# The lateral contrast price of erasing standing waves

Acid diffusion during the post-exposure bake smooths the vertical ripple left by a reflecting substrate, and it smooths the lateral image at the same time. The five problems below lead to a law that links the two losses, and the sixth applies it to a 365 nm chemically amplified resist on bare silicon with a 700 nm pitch.

**Conventions.** The resist fills $0<z<d$, with the substrate at $z=0$, and $x$ runs along the wafer. The wavelength $\lambda$ is the vacuum value and $n$ is the real refractive index of the resist. The modulation of a profile $1+a\cos(\cdot)$ is $|a|$, which equals (max − min)/(max + min) for $|a|<1$. A retained fraction is the modulation after the bake divided by the modulation before it.

## Problem 1: The ripple written by the exposure

Light falls vertically on the substrate, which reflects the field with amplitude $-\rho$, where $0<\rho<1$. Attenuation in the resist is left out of the model, and the acid concentration is proportional to the local intensity. Find the period and the modulation of the acid ripple.

**Solution.** Let $k=2\pi n/\lambda$. With the time factor $e^{-i\omega t}$, the wave travelling toward the substrate is $Ae^{-ikz}$ and the reflected wave is $-\rho Ae^{ikz}$. Reflection at the top surface changes the common amplitude $A$ and leaves the ratio of the two waves unchanged. The intensity is therefore proportional to

$$\left|e^{-ikz}-\rho e^{ikz}\right|^2=1+\rho^2-2\rho\cos(2kz).$$

Dividing by the mean gives the acid profile $1-V\cos\kappa z$, with

$$\kappa=2k=\frac{4\pi n}{\lambda},\qquad V=\frac{2\rho}{1+\rho^2}.$$

The vertical period is

$$P=\frac{2\pi}{\kappa}=\frac{\lambda}{2n}.$$

The reflection amplitude sets the size of the ripple. Its period depends on $\lambda$ and $n$ alone.

## Problem 2: Diffusion of the complete acid image

The mask adds a lateral factor of pitch $p$. The ripple of Problem 1 is taken to be the same at every $x$, so the initial acid concentration is

$$h(x,z,0)=h_0\,(1+m\cos qx)(1-V\cos\kappa z),\qquad q=\frac{2\pi}{p}.$$

The acid diffuses isotropically with a coefficient $D(t)$ that is uniform in space. No acid is lost, and none crosses the top or bottom of the film. The thickness is a whole number $N$ of half-periods, $d=N\lambda/(4n)$. Find $h$ during the bake.

**Solution.** Define the accumulated diffusion

$$S(t)=\int_0^t D(t')\,dt'.$$

A cosine of wavenumber $k'$ satisfies $\partial_x^2\cos k'x=-k'^2\cos k'x$. Its amplitude under diffusion therefore obeys $\dot a=-D(t)k'^2a$, which gives $a(t)=a(0)e^{-k'^2S}$. The same holds along $z$.

The product of a solution in $x$ and a solution in $z$ solves the two-dimensional equation, because

$$\partial_t(fg)=g\,D\,\partial_x^2f+f\,D\,\partial_z^2g=D\,(\partial_x^2+\partial_z^2)(fg).$$

Hence

$$h=h_0\left(1+m\,e^{-q^2S}\cos qx\right)\left(1-V\,e^{-\kappa^2S}\cos\kappa z\right).$$

The boundary conditions hold as well. The vertical gradient is proportional to $\sin\kappa z$, which vanishes at $z=0$ and at $z=d$, where $\kappa d=N\pi$.

Since the image remains a product, the lateral modulation is $m\,e^{-q^2S}$ at every depth, and the ripple modulation is $V\,e^{-\kappa^2S}$ at every lateral position.

The root-mean-square displacement of an acid molecule along one axis is $\sigma=\sqrt{2S}$. This is the diffusion length used below.

## Problem 3: Eliminating the diffusion length

The bake reduces the ripple to a fraction $R$ of its initial modulation, with $0<R<1$.

(a) Find the retained fraction $Q$ of the lateral modulation.

(b) Find an upper bound on the loss $1-Q$.

(c) Find the shortest pitch that retains at least a prescribed fraction $Q_{\min}$.

**Solution.** (a) Problem 2 gives $R=e^{-\kappa^2S}$ and $Q=e^{-q^2S}$. The first relation yields $S=\ln(1/R)/\kappa^2$. Insertion into the second gives

$$\boxed{Q=R^{\,\beta},\qquad \beta=\left(\frac{q}{\kappa}\right)^2=\left(\frac{\lambda}{2np}\right)^2}$$

The bake time and the diffusion coefficient have dropped out. The exponent is the squared ratio of the vertical period to the pitch.

(b) Write $Q=e^{-\beta\ln(1/R)}$. Since $1-e^{-y}<y$ for $y>0$,

$$1-Q<\beta\ln\frac1R.$$

Each further tenfold reduction of the ripple multiplies the lateral modulation by $10^{-\beta}$.

(c) The condition $R^\beta\ge Q_{\min}$ means $\beta\ln(1/R)\le\ln(1/Q_{\min})$. Solving for the pitch gives

$$p\ge p_{\min}=\frac{\lambda}{2n}\sqrt{\frac{\ln(1/R)}{\ln(1/Q_{\min})}}.$$

A lateral harmonic of pitch $p/j$ has the wavenumber $jq$, so it retains $Q^{j^2}$. The fine detail of a line profile thus pays a higher price than its fundamental.

## Problem 4: An image made by two oblique beams

The vertical period $\lambda/(2n)$ belongs to vertical light. Now let two equal, mutually coherent beams, inclined at $\pm\theta$ to the vertical inside the resist, write the lateral image. Their electric field is perpendicular to the plane of incidence, and both are reflected with amplitude $-\rho$. The thickness is a whole number of half-periods of the new ripple. Find the exponent that replaces $\beta$ at the same pitch.

**Solution.** Let $k_x=k\sin\theta$ and $k_z=k\cos\theta$. The two beams add to

$$E=A\left(e^{ik_xx}+e^{-ik_xx}\right)\left(e^{-ik_zz}-\rho e^{ik_zz}\right),$$

so the intensity obeys

$$|E|^2\propto\cos^2(k_xx)\left[1+\rho^2-2\rho\cos(2k_zz)\right].$$

This is again a product. Because $2\cos^2(k_xx)=1+\cos(2k_xx)$, the lateral wavenumber is $q=2k_x$, and the vertical one is $2k_z$. The pitch is

$$p=\frac{\pi}{k_x}=\frac{\lambda}{2n\sin\theta},$$

which gives $\sin^2\theta=\beta$. The steps of Problem 3 now lead to $Q=R^{\beta'}$ with

$$\beta'=\left(\frac{k_x}{k_z}\right)^2=\tan^2\theta=\frac{\beta}{1-\beta}.$$

The tilt lengthens the vertical period to $\lambda/(2n\cos\theta)$. Reaching the same $R$ then takes more diffusion, and the lateral price rises.

## Problem 5: From acid to deprotection

During a bake of duration $\tau$, the acid removes protecting groups that do not move. Their remaining fraction $M$ obeys $\partial_tM=-k_r\,h\,M$ with $M=1$ at the start. The coefficients $D$ and $k_r$ are constant, and the acid is not consumed. For the image of Problem 2, find the retained modulations of the reaction dose $G=\int_0^\tau h\,dt$.

**Solution.** Integration at a fixed point gives

$$-\ln M=k_r\int_0^\tau h\,dt=k_rG.$$

The deprotection therefore depends on the acid present throughout the bake, including the early stage when the ripple is still strong.

Let $u=\kappa^2D\tau=\ln(1/R)$, where $R$ is the retained fraction of the acid ripple at the end of the bake. Averaging $G$ over one pitch removes the terms in $\cos qx$ and leaves the ripple. Its retained fraction, measured against an image without diffusion, is

$$F(u)=\frac1\tau\int_0^\tau e^{-\kappa^2Dt}\,dt=\frac{1-e^{-u}}{u}.$$

Averaging $G$ over the film depth removes the terms in $\cos\kappa z$, because the film holds a whole number of half-periods. The lateral image decays at the rate $q^2D=\beta\kappa^2D$, so its retained fraction is $F(\beta u)$.

$F(u)$ is the mean of the decreasing function $e^{-s}$ over $0<s<u$, so it exceeds the end value $e^{-u}=R$. The reaction dose keeps more ripple than the final acid profile does. If the reaction dose itself must reach a target fraction $r$, the condition is

$$\frac{1-e^{-u}}{u}=r,$$

and its solution $u$ is larger than $\ln(1/r)$. The stricter target costs more lateral contrast.

## Problem 6: The 365 nm resist on bare silicon

A chemically amplified resist is exposed at 365 nm with a pitch of 700 nm. The model resist has an assumed refractive index of 1.7. Bare silicon is represented by an assumed reflection amplitude of magnitude $\rho=$ 0.6 with a sign reversal. The film holds 16 half-periods, the initial lateral modulation is 0.8, and the bake lasts 60 s at constant $D$.

(a) The acid ripple must fall to the fraction 0.1. Find the diffusion needed and the lateral price.

(b) Find the shortest pitch that retains the lateral fraction 0.9 under the same ripple target.

(c) Repeat the price for the two-beam image of Problem 4.

(d) Apply the target 0.1 to the ripple of the reaction dose instead.

**Solution.** (a) The vertical period is $\lambda/(2n)=$ 107 nm, and the film is 859 nm thick. The exponent is

$\beta=(\lambda/(2np))^2=$ 0.0235.

The diffusion length follows from $\sigma=\sqrt{2\ln(1/R)}/\kappa$ and equals 36.7 nm. With $D=\sigma^2/(2\tau)$, the bake needs a diffusion coefficient of 11.2 nm²/s.

The ripple modulation falls from 0.882 to 0.0882. The lateral image retains

$Q=R^\beta=$ 0.947,

so its modulation falls from 0.8 to 0.758. Erasing the ripple to the target costs 5.27 % of the lateral modulation.

(b) Problem 3(c) gives $p_{\min}=$ 502 nm. The pitch of 700 nm lies above this limit.

(c) For the two-beam image, $\beta'=\beta/(1-\beta)=$ 0.0241. The retained lateral fraction becomes 0.9460, compared with 0.9473 for the vertical period $\lambda/(2n)$.

(d) Return to the image of Problem 2. Solving $(1-e^{-u})/u=$ 0.1 numerically gives $u=$ 10.0. The table compares the two targets.

| Quantity | Target set on acid ripple | Target set on reaction-dose ripple |
|---|---|---|
| $u=\ln(1/R)$ | 2.30 | 10.0 |
| Diffusion length $\sigma$ (nm) | 36.7 | 76.4 |
| Diffusion coefficient $D$ (nm²/s) | 11.2 | 48.7 |
| Acid ripple retained, $R$ | 0.1 | 4.54 × 10⁻⁵ |
| Reaction-dose ripple retained, $F(u)$ | 0.391 | 0.100 |
| Lateral acid image retained, $R^\beta$ | 0.947 | 0.790 |
| Lateral reaction dose retained, $F(\beta u)$ | 0.973 | 0.891 |

With the target on the acid ripple, the reaction dose loses 2.66 % of its lateral modulation. With the target on its own ripple, it loses 10.9 %. In both columns the acid image obeys $Q=R^{(\lambda/(2np))^2}$. These values belong to the model resist with the assumed index; the retained fractions do not depend on the assumed reflection amplitude.

The acid ripple falls to the target of 0.1 at a diffusion length of 36.7 nm, while the reaction-dose ripple reaches it only at 76.4 nm, where both lateral modulations have fallen further. The curves give the retained fractions against $\sigma$ at the end of the bake for the image of Problem 2, with $\lambda=$ 365 nm, $n=$ 1.7 and $p=$ 700 nm held fixed.

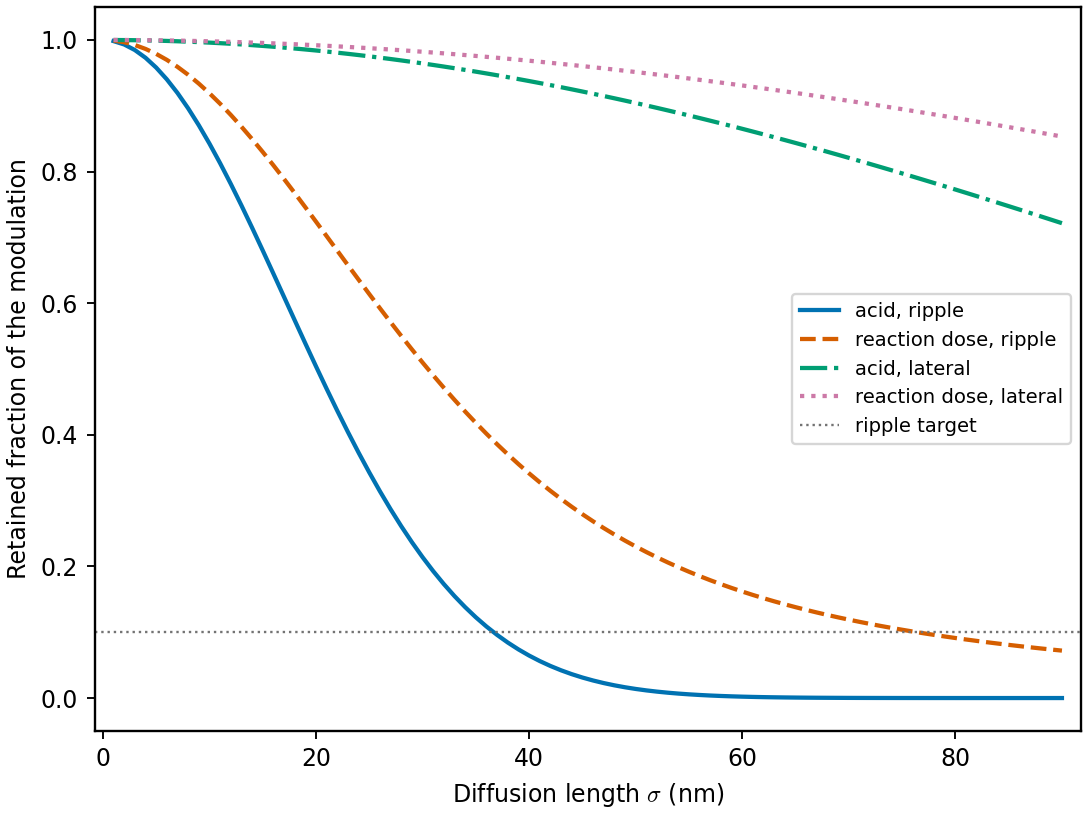

